\section*{Derivative coupling at a conical intersection: $1/r$ singularity and angular profile}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The electronic Hamiltonian $H_e(\mathbf R)$ is real (no magnetic field, no spin--orbit term) and depends smoothly on the nuclear coordinates $\mathbf R$, which are orthonormal Cartesian coordinates.
\item At $\mathbf R=0$ two electronic states are degenerate. A finite gap separates them from all other states.
\item Electronic states are real and normalised. Brackets denote integration over electronic coordinates; $\nabla$ acts on $\mathbf R$.
\item $\psi_+$ is the upper and $\psi_-$ the lower adiabatic state. The derivative coupling is
\begin{equation}
\mathbf d=\langle\psi_-|\nabla\psi_+\rangle . \label{def}
\end{equation}
\end{itemize}

Differentiating $\langle\psi_-|\psi_+\rangle=0$ gives $\langle\psi_+|\nabla\psi_-\rangle=-\mathbf d$. Changing the sign of one of the two states changes the sign of $\mathbf d$, so a sign convention for the states is fixed in Section 3.

The projector onto the pair of states is smooth near $\mathbf R=0$, because the pair is isolated from the rest of the spectrum. Projecting the two states at $\mathbf R=0$ onto the pair space at $\mathbf R$ and orthonormalising gives a smooth real frame $\phi_1(\mathbf R),\phi_2(\mathbf R)$. In this frame
\begin{equation}
H=S\,\mathbf 1+\begin{pmatrix}A&B\\B&-A\end{pmatrix},\qquad A(0)=B(0)=0, \label{H}
\end{equation}
with smooth real functions $S,A,B$. The last premise makes the intersection conical:
\begin{itemize}
\item The gradients $\boldsymbol\alpha=\nabla A(0)$ and $\boldsymbol\beta=\nabla B(0)$ are linearly independent. They span the branching plane.
\end{itemize}

\subsection*{2. Canonical axes}

The gradients need not be orthogonal. A constant rotation of the frame makes them so. Put
\begin{equation}
\phi_1'=\cos\chi\,\phi_1+\sin\chi\,\phi_2,\qquad \phi_2'=-\sin\chi\,\phi_1+\cos\chi\,\phi_2 .
\end{equation}
The matrix elements of the traceless part become
\begin{equation}
A'=A\cos2\chi+B\sin2\chi,\qquad B'=-A\sin2\chi+B\cos2\chi .
\end{equation}
The gradients transform in the same way, and their scalar product is
\begin{equation}
\boldsymbol\alpha'\cdot\boldsymbol\beta'=\boldsymbol\alpha\cdot\boldsymbol\beta\,\cos4\chi-\tfrac12\left(\alpha^2-\beta^2\right)\sin4\chi .
\end{equation}
At $\chi=0$ this equals $\boldsymbol\alpha\cdot\boldsymbol\beta$; at $\chi=\pi/4$ it equals $-\boldsymbol\alpha\cdot\boldsymbol\beta$. By continuity it vanishes for some $\chi$ in $[0,\pi/4]$. Take that $\chi$ and drop the primes. The rotation is invertible, so the new gradients are still independent, hence non-zero. Define
\begin{equation}
g=|\nabla A(0)|>0,\quad h=|\nabla B(0)|>0,\quad \mathbf e_x=\nabla A(0)/g,\quad \mathbf e_y=\nabla B(0)/h .
\end{equation}
Polar coordinates in the branching plane are $x=r\cos\theta$, $y=r\sin\theta$, with $\theta$ increasing from $\mathbf e_x$ towards $\mathbf e_y$. This sense is called anticlockwise.

Keeping first-order terms, and dropping the constant energy, gives the linear model
\begin{equation}
H=(s_xx+s_yy)\,\mathbf 1+\begin{pmatrix}gx&hy\\hy&-gx\end{pmatrix}. \label{lin}
\end{equation}
Its frame is held constant. The vector $\mathbf s=(s_x,s_y)$ is the tilt. The slopes $g$ and $h$ refer to half the energy gap. Sections 3 to 6 treat this model; Section 7 restores the omitted terms.

\subsection*{3. Mixing angle and eigenvectors}

Write the point $(gx,hy)$ in polar form:
\begin{equation}
gx=q\cos2\lambda,\qquad hy=q\sin2\lambda,\qquad q=\sqrt{g^2x^2+h^2y^2}. \label{polar}
\end{equation}
For $r>0$ one has $q>0$, and division by $r$ gives
\begin{equation}
\lambda=\tfrac12\,\mathrm{atan2}(h\sin\theta,\;g\cos\theta). \label{lambda}
\end{equation}
Here $\mathrm{atan2}(b,a)$ is the polar angle of the point $(a,b)$. It is continued without jumps along a path, which fixes $\lambda$ up to a constant multiple of $\pi$ and leaves $\nabla\lambda$ single-valued.

The traceless part of \eqref{lin} is now
\begin{equation}
W=q\begin{pmatrix}\cos2\lambda&\sin2\lambda\\ \sin2\lambda&-\cos2\lambda\end{pmatrix}.
\end{equation}
Choose
\begin{equation}
u_+=\begin{pmatrix}\cos\lambda\\ \sin\lambda\end{pmatrix},\qquad
u_-=\begin{pmatrix}-\sin\lambda\\ \cos\lambda\end{pmatrix}. \label{u}
\end{equation}
The first component of $Wu_+$ is $q(\cos2\lambda\cos\lambda+\sin2\lambda\sin\lambda)=q\cos\lambda$. The second is $q(\sin2\lambda\cos\lambda-\cos2\lambda\sin\lambda)=q\sin\lambda$. Hence $Wu_+=qu_+$. Since $W$ is symmetric and traceless, the orthogonal vector satisfies $Wu_-=-qu_-$. The adiabatic energies are
\begin{equation}
E_\pm=s_xx+s_yy\pm q,\qquad E_+-E_-=2q .
\end{equation}

\subsection*{4. The coupling}

\textbf{Step 1: coupling as a gradient.} From \eqref{u}, $\nabla u_+=u_-\nabla\lambda$. Therefore
\begin{equation}
\mathbf d=u_-^{\mathsf T}\nabla u_+=\nabla\lambda . \label{grad}
\end{equation}

\textbf{Step 2: gradient of the angle.} Let $a=q\cos2\lambda$ and $b=q\sin2\lambda$. Then
\begin{equation}
\begin{aligned}
\nabla a&=\cos2\lambda\,\nabla q-2q\sin2\lambda\,\nabla\lambda,\\
\nabla b&=\sin2\lambda\,\nabla q+2q\cos2\lambda\,\nabla\lambda .
\end{aligned}
\end{equation}
In $a\nabla b-b\nabla a$ the terms with $\nabla q$ cancel and the others add to $2q^2\nabla\lambda$. Thus
\begin{equation}
\nabla\lambda=\frac{a\nabla b-b\nabla a}{2(a^2+b^2)} . \label{gl}
\end{equation}
This form holds on the axes too, where a quotient $b/a$ could be undefined.

\textbf{Step 3: insertion.} For $a=gx$, $b=hy$ the numerator is
\begin{equation}
gh\,(x\,\mathbf e_y-y\,\mathbf e_x)=gh\,r\,\mathbf e_\theta .
\end{equation}
The denominator is $2r^2(g^2\cos^2\theta+h^2\sin^2\theta)$. The result is
\begin{equation}
\boxed{\;\mathbf d=\mathbf e_\theta\,\frac{1}{2r}\,\frac{gh}{g^2\cos^2\theta+h^2\sin^2\theta}\;} \label{main}
\end{equation}

The radial component vanishes because $\lambda$ in \eqref{lambda} does not depend on $r$. The factor $1/r$ comes from the gradient in polar coordinates, $\nabla\lambda=\mathbf e_\theta\,r^{-1}\partial_\theta\lambda$.

\textbf{Second route, with the tilt kept.} Differentiate $Hu_+=E_+u_+$ and project on $u_-$:
\begin{equation}
u_-^{\mathsf T}(\nabla H)u_++E_-\mathbf d=E_+\mathbf d
\quad\Rightarrow\quad
\mathbf d=\frac{u_-^{\mathsf T}(\nabla H)u_+}{E_+-E_-}. \label{hf}
\end{equation}
The tilt enters $\nabla H$ as $\mathbf s\,\mathbf 1$ and contributes $\mathbf s\,u_-^{\mathsf T}u_+=0$. It also cancels in the energy difference. The remaining terms give
\begin{equation}
\mathbf d=\frac{-g\sin2\lambda\,\mathbf e_x+h\cos2\lambda\,\mathbf e_y}{2q}
=\frac{gh(-y\,\mathbf e_x+x\,\mathbf e_y)}{2q^2},
\end{equation}
where \eqref{polar} was used in the last step. This is \eqref{main} again, for any $\mathbf s$.

\subsection*{5. Angular profile}

Separate the dimensionless profile $f$:
\begin{equation}
d_\theta=\frac{f(\theta)}{2r},\qquad f(\theta)=\frac{gh}{g^2\cos^2\theta+h^2\sin^2\theta}. \label{f}
\end{equation}

\textbf{Extrema.} Differentiation gives
\begin{equation}
f'(\theta)=\frac{gh\,(g^2-h^2)\sin2\theta}{(g^2\cos^2\theta+h^2\sin^2\theta)^2}.
\end{equation}
For $g>h$ the profile rises from $\theta=0$ to $\theta=\pi/2$, with
\begin{equation}
f(0)=\frac hg,\qquad f\!\left(\frac{\pi}{2}\right)=\frac gh .
\end{equation}
The ratio of maximum to minimum is $(g/h)^2$. The maxima lie on the $y$ axis, the direction of the smaller slope. For $g<h$ the axes exchange roles. For $g=h$ the profile is constant, $f=1$.

The profile $f(\theta)$ is plotted over one full turn around the intersection for the fixed slope ratios $g/h=1$, 2 and 3. As the ratio grows, the two maxima at $\theta=\pi/2$ and $3\pi/2$ become higher and narrower, while the coupling along the $x$ axis falls.

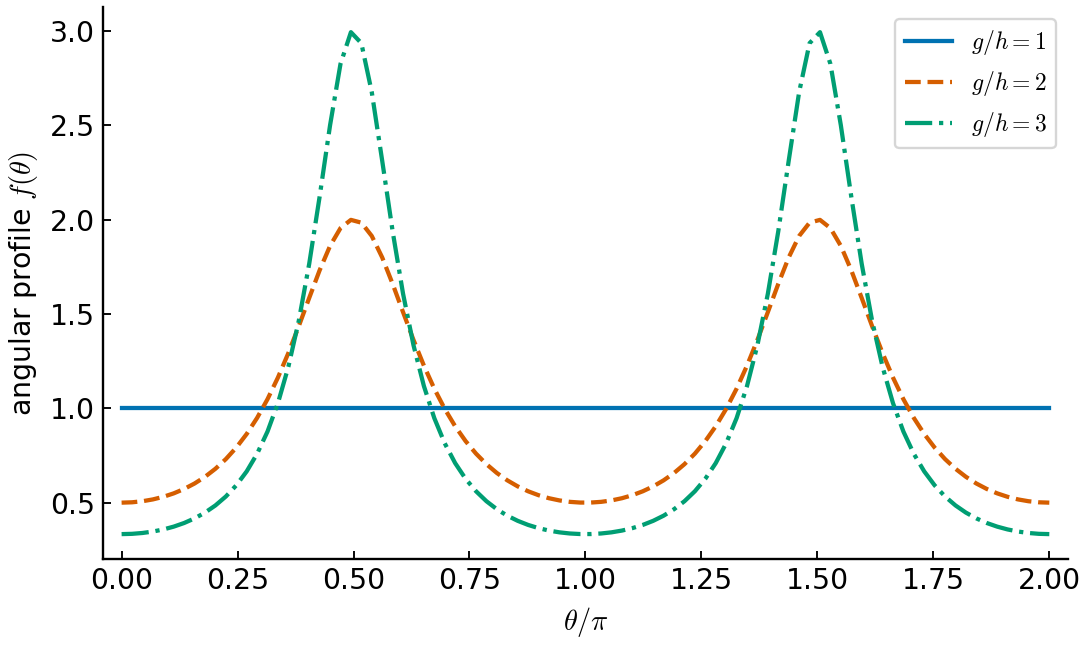

\textbf{Relation to the gap.} With $\Delta=E_+-E_-=2q$, equation \eqref{main} reads
\begin{equation}
d_\theta=\frac{2gh\,r}{\Delta^2}.
\end{equation}
On a circle of fixed $r$ the coupling varies as the inverse square of the gap.

\textbf{Fourier series.} Define
\begin{equation}
\eta=\frac{g-h}{g+h},\qquad |\eta|<1 .
\end{equation}
In units of $(g+h)/2$ the slopes are $1+\eta$ and $1-\eta$. Using $\cos^2\theta=(1+\cos2\theta)/2$ and $\sin^2\theta=(1-\cos2\theta)/2$,
\begin{equation}
f(\theta)=\frac{1-\eta^2}{1+\eta^2+2\eta\cos2\theta}.
\end{equation}
Set $z=-\eta e^{2i\theta}$. Then $|z|=|\eta|$ and $|1-z|^2=1+\eta^2+2\eta\cos2\theta$, so
\begin{equation}
f=\frac{1-|z|^2}{|1-z|^2}=\mathrm{Re}\,\frac{1+z}{1-z}=1+2\,\mathrm{Re}\sum_{n=1}^{\infty}z^n .
\end{equation}
The geometric series converges because $|z|<1$. Hence
\begin{equation}
f(\theta)=1+2\sum_{n=1}^{\infty}(-\eta)^n\cos2n\theta . \label{fourier}
\end{equation}
The anisotropy redistributes the coupling around the circle and leaves its mean at $1/(2r)$.

\subsection*{6. Loop integral}

On an anticlockwise circle $d\mathbf R=\mathbf e_\theta\,r\,d\theta$. The radius cancels:
\begin{equation}
\oint\mathbf d\cdot d\mathbf R=\frac12\int_0^{2\pi}f(\theta)\,d\theta=\pi . \label{loop}
\end{equation}
The series \eqref{fourier} converges uniformly, so it may be integrated term by term. Each cosine integrates to zero, and the constant term gives $\pi$ for every ratio $g/h$.

\textbf{Other loops.} Away from the origin $\mathbf d=\nabla\lambda$ is smooth, so its curl vanishes there. Take a simple closed curve that encircles the origin once anticlockwise, and a small circle inside it. Green's theorem in the region between them equates the two loop integrals. The value $\pi$ therefore holds for every such curve. If the curve does not enclose the origin, the same theorem applied to its interior gives zero.

\textbf{Effect on the states.} Along one turn $\lambda$ increases by $\pi$. By \eqref{u},
\begin{equation}
u_\pm\to-u_\pm .
\end{equation}
Both real eigenvectors, followed continuously, return with opposite sign.

\subsection*{7. Terms beyond the linear model}

Return to the full functions in \eqref{H} and the moving frame. Write $\psi_+=\cos\lambda\,\phi_1+\sin\lambda\,\phi_2$ and $\psi_-=-\sin\lambda\,\phi_1+\cos\lambda\,\phi_2$, where $2\lambda$ is now the polar angle of $(A,B)$. For a real orthonormal frame $\langle\phi_i|\nabla\phi_i\rangle=0$ and $\langle\phi_2|\nabla\phi_1\rangle=-\langle\phi_1|\nabla\phi_2\rangle$. Therefore
\begin{equation}
\mathbf d=\nabla\lambda-\mathbf w,\qquad \mathbf w=\langle\phi_1|\nabla\phi_2\rangle . \label{full}
\end{equation}
The frame is smooth, so $\mathbf w$ is bounded near the origin.

Evaluate $\nabla\lambda$ at points of the branching plane, with the gradient taken over all nuclear coordinates. Taylor's theorem gives
\begin{equation}
\begin{aligned}
A&=gx+O(r^2),&\quad \nabla A&=g\,\mathbf e_x+O(r),\\
B&=hy+O(r^2),&\quad \nabla B&=h\,\mathbf e_y+O(r).
\end{aligned}
\end{equation}
Use \eqref{gl} with $a=A$, $b=B$. The numerator is $\mathbf N_0+\delta\mathbf N$ with $\mathbf N_0=gh\,r\,\mathbf e_\theta$ and $\delta\mathbf N=O(r^2)$. The denominator is $D_0+\delta D$ with $D_0=2q^2$ and $\delta D=O(r^3)$. The change of the quotient is
\begin{equation}
\frac{\mathbf N_0+\delta\mathbf N}{D_0+\delta D}-\frac{\mathbf N_0}{D_0}
=\frac{D_0\,\delta\mathbf N-\mathbf N_0\,\delta D}{D_0(D_0+\delta D)}=\frac{O(r^4)}{D_0(D_0+\delta D)}=O(1).
\end{equation}
The last step uses $D_0\ge2r^2\min(g^2,h^2)$. Hence
\begin{equation}
\mathbf d=\mathbf e_\theta\,\frac{f(\theta)}{2r}+O(1). \label{sing}
\end{equation}
The singular part is purely angular. Components along the remaining nuclear coordinates are bounded. The function $S$ enters neither $\lambda$ nor $\mathbf w$, so the tilt leaves \eqref{sing} unchanged.

On a circle of radius $r$ the $O(1)$ terms contribute $O(r)$, so $\oint\mathbf d\cdot d\mathbf R\to\pi$ as $r\to0$.

\subsection*{8. The circular cone of H$_3$}

\textbf{Model.} Three hydrogen nuclei of mass $m$ carry one orthonormal site orbital each. The site energies are equal and set to zero. The matrix element between sites $j$ and $k$ is $-t(R_{jk})$, where $R_{jk}$ is their distance. Three electrons occupy the orbitals without mutual interaction. At the equilateral geometry $t=t_0>0$ and $\tau=-dt/dR>0$; both are assumed parameters.

\textbf{Coordinates.} Number the atoms $0,1,2$ and put $\alpha_k=2\pi k/3$. Represent in-plane positions by complex numbers. The equilateral positions are $\rho e^{i\alpha_k}$, and the distortion is
\begin{equation}
w_k=\frac{r e^{i\theta}}{\sqrt3}\,e^{-i\alpha_k}. \label{dist}
\end{equation}
Since $\sum_k|w_k|^2=r^2$, the coordinates $x=r\cos\theta$, $y=r\sin\theta$ are orthonormal, and the nuclear kinetic energy is $\frac12m(\dot x^2+\dot y^2)$.

Let $l$ be the atom opposite the side $jk$. The unit vector along the side is $(e^{i\alpha_j}-e^{i\alpha_k})/\sqrt3$. To first order,
\begin{equation}
\delta R_{jk}=\frac r3\,\mathrm{Re}\!\left[e^{i\theta}\left(e^{-i\alpha_j}-e^{-i\alpha_k}\right)^2\right]=-r\cos(\theta+\alpha_l).
\end{equation}
The last step uses the cube roots of unity: the square equals $e^{i\alpha_j}+e^{i\alpha_k}-2e^{i\alpha_l}=-3e^{i\alpha_l}$.

\textbf{Degenerate pair.} At $r=0$ the orbital energies are $-2t_0$, for $a=(1,1,1)/\sqrt3$, and $t_0$ twice. Two electrons fill $a$; the third occupies the degenerate pair. A basis of the pair is
\begin{equation}
\phi_1=\frac{1}{\sqrt2}(0,1,-1),\qquad \phi_2=\frac{1}{\sqrt6}(-2,1,1).
\end{equation}

\textbf{Slopes.} The first-order perturbation has elements $V_{jk}=\tau\,\delta R_{jk}$, whose sum over the three sides is zero. In the pair,
\begin{equation}
\begin{aligned}
\langle\phi_1|V|\phi_1\rangle&=-V_{12}=\tau x,\\
\langle\phi_2|V|\phi_2\rangle&=V_{12}=-\tau x,\\
\langle\phi_1|V|\phi_2\rangle&=(V_{02}-V_{01})/\sqrt3=\tau y .
\end{aligned}
\end{equation}
The energy of $a$ shifts by $\frac23(V_{01}+V_{02}+V_{12})=0$. Comparison with \eqref{lin} yields
\begin{equation}
g=h=\tau,\qquad \mathbf s=0 .
\end{equation}
The cone is circular and untilted.

\textbf{Three electrons.} The two states are determinants with $a$ doubly filled and the third electron in $e_+$ or $e_-$, the two adiabatic orbitals of the pair. A derivative acting on $a$ contributes nothing, because $\langle a|\nabla a\rangle$, $\langle e_-|e_+\rangle$ and $\langle a|e_+\rangle$ vanish. The many-electron coupling equals $\langle e_-|\nabla e_+\rangle$. From \eqref{lambda} and \eqref{main},
\begin{equation}
\lambda=\frac\theta2,\qquad \mathbf d=\frac{\mathbf e_\theta}{2r}. \label{circ}
\end{equation}

\textbf{Diagonal kinetic term.} The nuclear kinetic operator is $-(\hbar^2/2m)\nabla^2$ in the $(x,y)$ plane. Since $u_+^{\mathsf T}\nabla u_+=0$, one has $u_+^{\mathsf T}\nabla^2u_+=-|\nabla u_+|^2=-|\nabla\lambda|^2$. In the linear model each adiabatic state therefore acquires the added energy
\begin{equation}
K(r)=\frac{\hbar^2}{2m}|\mathbf d|^2=\frac{\hbar^2}{8mr^2}. \label{K}
\end{equation}
It equals the gap $2\tau r$ at the radius
\begin{equation}
r_*=\left(\frac{\hbar^2}{16m\tau}\right)^{1/3}.
\end{equation}

\subsection*{9. Numerical illustration}

Take $r=0.1$ \AA{} and $m=1.008$ amu, with an assumed slope $\tau=3$ eV/\AA. At $\theta=0$ this distortion shortens one side of the triangle by 0.1 \AA{} and lengthens the other two by 0.0500 \AA{} each, to first order.

\begin{itemize}
\item Coupling, from \eqref{circ}: $d_\theta=5$ \AA$^{-1}$, the same at every $\theta$.
\item Loop integral: $2\pi r\,d_\theta=3.1416$, which is $\pi$.
\item Gap: $2\tau r=600$ meV.
\item Diagonal kinetic term, from \eqref{K}: $K=51.8$ meV.
\item Radius at which $K$ equals the gap: $r_*=0.0442$ \AA.
\end{itemize}

The chosen $r$ exceeds $r_*$, so $K$ is smaller than the gap there. The coupling and the loop integral do not contain $\tau$; the gap and $r_*$ are values of the model with the assumed slope.